\section*{Inferring a dot's noise spectrum from spin decay times}

\subsection*{Data and task}

An electron spin in a GaAs quantum dot precesses at an angular frequency $\omega_0+\delta\omega(t)$, where $\delta\omega$ comes from the nuclear spins. Its coherence $W$ was read after free evolution and after Carr--Purcell--Meiboom--Gill (CPMG) sequences. A CPMG sequence has $n$ $\pi$ pulses at times $(k-\tfrac12)t/n$, $k=1,\dots,n$. The readings below were made for this exercise and rounded as data are. Each is the time at which $W=1/e$.

\begin{center}
\begin{tabular}{lcc}
Sequence & $1/e$ time & relative standard error\\
\hline
free decay, $T_2^*$ & 9.5 ns & 3\%\\
CPMG, $n_1=8$ & $T_1=81$ $\mu$s & 2\%\\
CPMG, $n_2=16$ & $T_2=125$ $\mu$s & 2\%\\
CPMG, $n_3=32$ & $T_3=204$ $\mu$s & 2\%\\
CPMG, $n_4=64$ & $T_4=318$ $\mu$s & 2\%
\end{tabular}
\end{center}

We want the exponent and strength of the noise spectrum, and the correlation time of the nuclear field. The model takes $\delta\omega$ as classical, stationary, Gaussian and of zero mean. Pulses are ideal and instantaneous, dephasing is the sole decay, and the errors are independent.

\subsection*{From noise to coherence}

Let $y(s)=\pm1$ change sign at each pulse. The accumulated phase is $\phi=\int_0^t y\,\delta\omega\,ds$, and a Gaussian phase gives $W=e^{-\chi}$ with $\chi=\langle\phi^2\rangle/2$. Define the two-sided spectrum $S(\omega)=\int_{-\infty}^{\infty}\langle\delta\omega(0)\delta\omega(\tau)\rangle e^{i\omega\tau}d\tau$ and $Y(\omega)=\int_0^t y(s)e^{i\omega s}ds$. Since $S$ is even,
\begin{equation}
\chi=\int_0^\infty\frac{d\omega}{\pi}\,S(\omega)\frac{F(\omega t)}{\omega^2},
\qquad F=\frac{\omega^2|Y|^2}{2}.
\label{eq:filter}
\end{equation}
With $z=\omega t$, free decay has $F=2\sin^2(z/2)$, and a single echo pulse has $F=8\sin^4(z/4)$.

\subsection*{Step 1: the exponent}

Try $S=K|\omega|^{-\alpha}$ with $0<\alpha<3$. Under CPMG, $y$ is a square wave of fundamental frequency $\pi n/t$, whose odd harmonics have Fourier coefficients of magnitude $2/(\pi k)$. For large $n$, $|Y|^2$ concentrates at these harmonics, and to leading order
\begin{equation}
\chi=\frac{4t}{\pi^2}\sum_{k=1,3,\dots}\frac{S(k\pi n/t)}{k^2}
=\frac{4K}{\pi^{2+\alpha}}\frac{t^{1+\alpha}}{n^\alpha}\sum_{k=1,3,\dots}\frac{1}{k^{2+\alpha}} .
\label{eq:cpmg}
\end{equation}
Setting $\chi=1$ gives $1/e$ times proportional to $n^\gamma$, with $\gamma=\alpha/(1+\alpha)$.

The pulse numbers double from row to row, so the least-squares slope of $\ln T_i$ against $\ln n_i$ is
\begin{equation}
\gamma=\frac{3\ln(T_4/T_1)+\ln(T_3/T_2)}{10\ln2},
\qquad \delta\gamma=\frac{r}{\sqrt5\,\ln2},
\end{equation}
where $r$ is the relative error of each $T_i$. The data give $\gamma=0.663\pm0.013$. Inverting,
\begin{equation}
\alpha=\frac{\gamma}{1-\gamma},\qquad
\delta\alpha=\frac{\delta\gamma}{(1-\gamma)^2}=(1+\alpha)^2\,\delta\gamma,
\end{equation}
so $\alpha=1.96\pm0.11$. The factor $(1+\alpha)^2$ makes the exponent less certain than the slope.

The value $\alpha=2$ lies within one standard error. We adopt it: over the sampled range, the frequency behaves as a random walk. The fundamentals $n_i/(2T_i)$ run from 49.4 to 101 kHz.

\subsection*{Step 2: the strength}

For $\alpha=2$ the large-$n$ condition can be dropped. Let $c(s)=\int_0^s y\,ds'$. Because $c(t)=0$, integration by parts gives $|Y|^2=\omega^2|\hat c|^2$, where $\hat c(\omega)=\int_0^t c\,e^{i\omega s}ds$. Parseval's theorem then gives $\chi=(K/2)\int_0^t c^2ds$. The function $c$ consists of $2n$ linear ramps between zero and $\pm t/(2n)$, hence
\begin{equation}
\chi=\frac{Kt^3}{24n^2}\qquad(n\ge1).
\label{eq:walk}
\end{equation}
Each reading yields $K_i=24n_i^2/T_i^3$. Averaging the four logarithms,
\begin{equation}
K=24\prod_{i=1}^4\left(\frac{n_i^2}{T_i^3}\right)^{1/4},
\qquad \frac{\delta K}{K}=\frac{3r}{2}.
\end{equation}
The result is $K=2.99\pm0.09$ $\mu$s$^{-2}$\,ms$^{-1}$, conditional on $\alpha=2$. It predicts a single-pulse echo time $(24/K)^{1/3}=20.0\pm0.2$ $\mu$s.

The $1/e$ time is plotted below against the number of pulses on logarithmic axes, with the CPMG readings as points and the random-walk result $(24n^2/K)^{1/3}$ as a line, for $K$ fixed at 2.99 $\mu$s$^{-2}$\,ms$^{-1}$. The four readings lie close to the line, which at its left end, $n=1$, gives the predicted echo time.

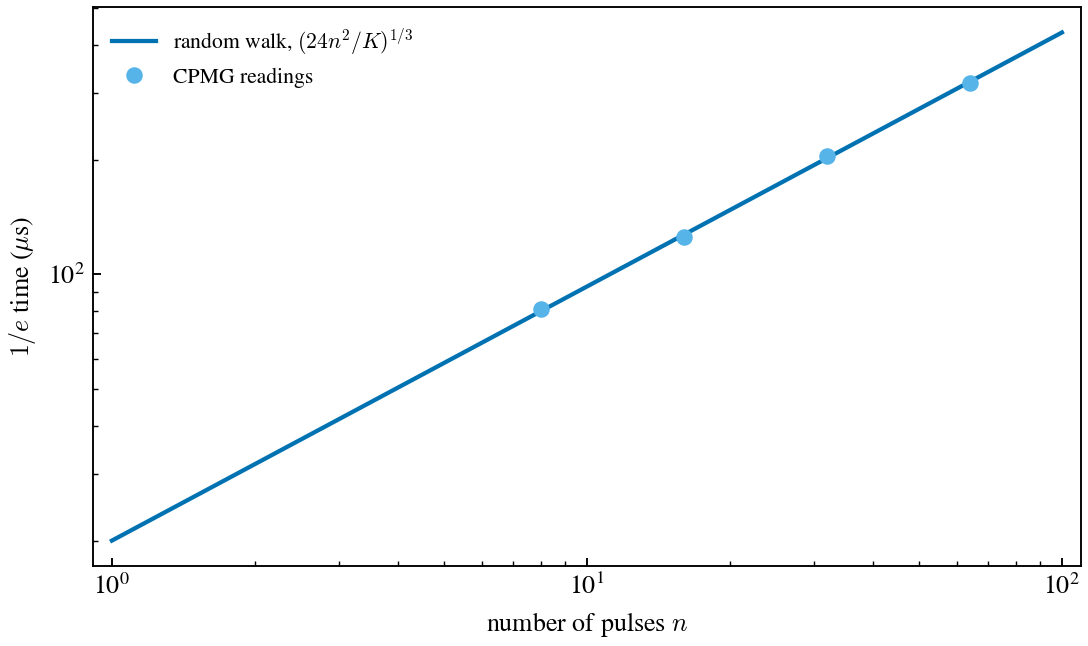

\subsection*{Step 3: the correlation time}

If $S=K/\omega^2$ held down to zero frequency, the variance $\int_0^\infty S\,d\omega/\pi$ would diverge there. For a finite variance, assume
\begin{equation}
S=\frac{K}{\omega^2+\tau_c^{-2}},\qquad
\langle\delta\omega(0)\delta\omega(\tau)\rangle=\sigma^2e^{-|\tau|/\tau_c},\qquad
\sigma^2=\frac{K\tau_c}{2}.
\end{equation}
This extends the $\omega^{-2}$ law below the sampled range. If the free-decay runs average over the stationary distribution,
\begin{equation}
\chi=\sigma^2\tau_c^2\left(e^{-t/\tau_c}-1+\frac{t}{\tau_c}\right)\simeq\frac{\sigma^2t^2}{2}
\quad(t\ll\tau_c).
\end{equation}
Thus $\sigma=\sqrt2/T_2^*=0.149\pm0.004$ ns$^{-1}$, and
\begin{equation}
\tau_c=\frac{2\sigma^2}{K}=\frac{4}{K\,T_2^{*2}},\qquad
\left(\frac{\delta\tau_c}{\tau_c}\right)^2=
\left(\frac{\delta K}{K}\right)^2+\left(\frac{2\,\delta T_2^*}{T_2^*}\right)^2 .
\end{equation}
We find $\tau_c=14.8\pm1.0$ s. The free-decay reading contributes the larger share of this error.

\subsection*{Consistency check}

Step 2 used $K/\omega^2$ without the term $\tau_c^{-2}$ in the denominator. Since $|\hat c|\le\int_0^t|c|\,ds=t^2/(4n)$, this overestimates $\chi$ by at most
\begin{equation}
\frac{K}{2\pi}\left(\frac{t^2}{4n}\right)^2\int_0^\infty\frac{d\omega}{1+\omega^2\tau_c^2}
=\frac{Kt^4}{64n^2\tau_c},
\end{equation}
which is a fraction $3t/(8\tau_c)$ of Eq.~\eqref{eq:walk}. For free decay, the quadratic form overestimates $\chi$ by at most a fraction $t/(3\tau_c)$ of itself. With the inferred $\tau_c$, both fractions are below a hundredth of $r$ at the measured times, so the approximations agree with the parameters they produced.